Arsenic uptake by silicon regrowing from a melt

PROBLEM

A long laser pulse has melted arsenic-doped silicon. When the pulse ends, a planar interface moves from the bottom of the melt towards the surface at constant velocity V = 0.3 m/s. At the start of regrowth the melt holds a uniform arsenic concentration C₀ = 10²⁰ cm⁻³.

Two parameters of the model are assumed:
• diffusivity of arsenic in the melt, D = 2 × 10⁻⁸ m²/s
• partition coefficient at this velocity, k = 0.3

Here k = C_S/C_L, where C_S and C_L are the concentrations in the solid and in the melt at the interface. The model has these premises: D and k are constant, the melt is semi-infinite and does not flow, arsenic does not diffuse in the solid, and both phases have the same density. The numerical results belong to this model.

Let x be the thickness regrown, measured from the bottom of the original melt.

(a) Derive C_S(x)/C₀ for 0 < k < 1.
(b) Find C_S at x = 0 and at x = 100 nm.
(c) At what thickness, and after what time, does C_S reach 0.9 C₀?
(d) How much arsenic per unit area is missing from the solid once the transient is complete?

SOLUTION

Step 1. Set up the melt

Let z be the distance from the moving interface into the melt. In this frame the diffusion equation gains a drift term:

∂C/∂t = D ∂²C/∂z² + V ∂C/∂z

Pause and predict: the solid accepts less arsenic than the melt beside it holds. What must the slope of C at z = 0 do?

It must be negative, so that diffusion carries the rejected arsenic away. Per unit area and time, the interface rejects V(C_L − C_S) = V(1 − k)C_L. Hence

−D ∂C/∂z = V(1 − k)C at z = 0.

Now scale the variables: u = C/C₀, ζ = Vz/D and X = V²t/D. Because x = Vt, the last one is also X = Vx/D. The problem becomes

∂u/∂X = ∂²u/∂ζ² + ∂u/∂ζ
∂u/∂ζ = −(1 − k)u at ζ = 0
u = 1 at X = 0, and u → 1 as ζ → ∞.

Step 2. Remove the time variable

Take the Laplace transform U(ζ, s) = ∫₀^∞ exp(−sX) u dX, with s > 0. Then

sU − 1 = U″ + U′.

Pause and predict: a trial term exp(−mζ) gives m² − m − s = 0. Which root survives?

The positive one, since the disturbance must vanish far into the melt. With q = √(s + 1/4), it is m = 1/2 + q, and

U = 1/s + A exp(−mζ).

The interface condition gives mA = (1 − k)(1/s + A), so

A = (1 − k)/[s(q + k − 1/2)].

The solid records k times the interface value of the melt. Its transform is

kU(0, s) = k(q + 1/2)/[s(q + k − 1/2)].

Pause and look for a factor: s = q² − 1/4 = (q − 1/2)(q + 1/2). The factor q + 1/2 cancels, and partial fractions give

kU(0, s) = 1/(q − 1/2) − 1/(q + k − 1/2).

Step 3. Return to thickness

For p > b², the standard Laplace pair is

1/(√p + b) ↔ 1/√(πX) − b exp(b²X) erfc(b√X).

Here p = s + 1/4, and this shift multiplies the inverse by exp(−X/4). Use b = −1/2 in the first fraction and b = k − 1/2 in the second. The terms in 1/√(πX) cancel. Since (k − 1/2)² − 1/4 = −k(1 − k), the answer to (a) is

C_S/C₀ = (1/2){1 + erf(√X/2) + (2k − 1) exp[−k(1 − k)X] erfc[(k − 1/2)√X]}, with X = Vx/D.

Step 4. Check the shape

Pause and predict the two end values before substituting.

At X = 0 the braces contain 1 + 0 + (2k − 1), so C_S/C₀ = k. As X → ∞, the error function tends to 1 and the exponential term vanishes, so C_S/C₀ → 1.

Does the curve rise all the way? With b = k − 1/2, differentiation gives

d(C_S/C₀)/dX = k(1 − k) exp(−X/4) [1/√(πX) − b exp(b²X) erfc(b√X)].

For b ≤ 0 the bracket is positive by inspection. For b > 0 it is positive because erfc(y) < exp(−y²)/(y√π) for y > 0. The concentration therefore rises steadily, and each value between kC₀ and C₀ occurs at one thickness.

For the length scale at small k, hold ξ = kX fixed and let k → 0. The error function tends to 1 and the complementary error function to 2, which leaves

C_S/C₀ → 1 − exp(−ξ), with ξ = kVx/D.

In this limit the rise has the characteristic length D/(kV).

Step 5. Put in the numbers for (b)

The diffusion length ahead of the interface is

D/V = (2 × 10⁻⁸ m²/s)/(0.3 m/s) = 66.7 nm.

At x = 0, C_S = kC₀ = 3.00 × 10¹⁹ cm⁻³.

At x = 100 nm, X = (100 nm)/(66.7 nm) = 1.50. The three functions are

erf(√X/2) = 0.6135
exp[−k(1 − k)X] = 0.7298
erfc[(k − 1/2)√X] = 1.271

Pause and decide: does the last term add to the braces or subtract from them? Here 2k − 1 = −0.400, so it subtracts. The result is

C_S/C₀ = 0.621, or C_S = 6.21 × 10¹⁹ cm⁻³.

The small-k form would give 0.362 at the same thickness, which is lower. For this k it serves as a length scale, while the full formula supplies the concentration.

The plot below shows both forms against the regrown thickness, on a logarithmic scale, for k = 0.3 and D/V = 66.7 nm. At small thickness the full formula stays close to k, while the small-k form starts near zero. The two curves draw together as both approach 1.

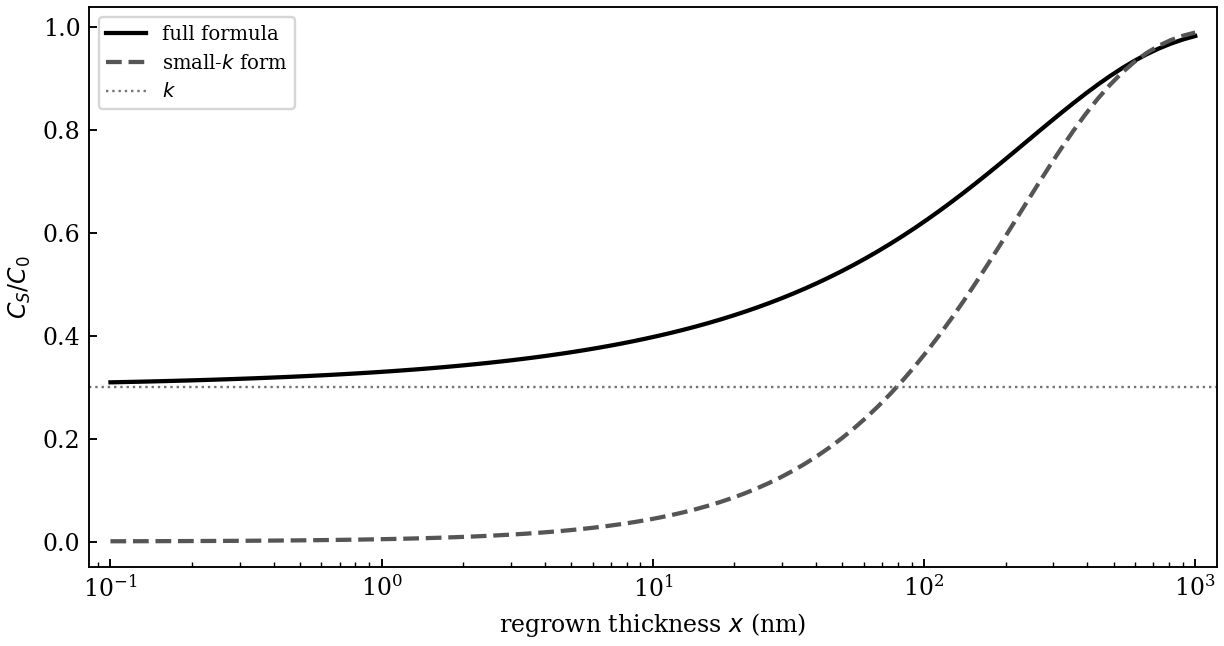

Step 6. Invert the formula for (c)

Set C_S/C₀ = 0.9 and solve numerically for X. The root is X = 7.08. Therefore

x = XD/V = 7.08 × 66.7 nm = 472 nm
t = x/V = 1570 ns.

Step 7. Account for the missing arsenic in (d)

The missing amount per unit area is

M = C₀(D/V) ∫₀^∞ (1 − C_S/C₀) dX.

Pause and predict: must this integral be done by brute force?

No. It is the limit s → 0 of the transform of 1 − C_S/C₀:

1/s − kU(0, s) = (1 − k)/[(q + 1/2)(q + k − 1/2)].

At s = 0, q = 1/2, and the right side becomes (1 − k)/k. Thus

M = C₀(D/V)(1 − k)/k
= (10²⁰ cm⁻³)(6.67 × 10⁻⁶ cm)(2.33)
= 1.56 × 10¹⁵ cm⁻².

Where is this arsenic? The steady melt profile that satisfies the scaled equations is u = 1 + (1/k − 1) exp(−ζ). Its excess over 1 integrates to (1 − k)/k, which equals the deficit of the solid. The missing arsenic travels in the enriched layer ahead of the interface.

ANSWERS

(a) The formula at the end of Step 3.
(b) 3.00 × 10¹⁹ cm⁻³ at x = 0, and 6.21 × 10¹⁹ cm⁻³ at x = 100 nm.
(c) 472 nm, after 1570 ns.
(d) 1.56 × 10¹⁵ cm⁻².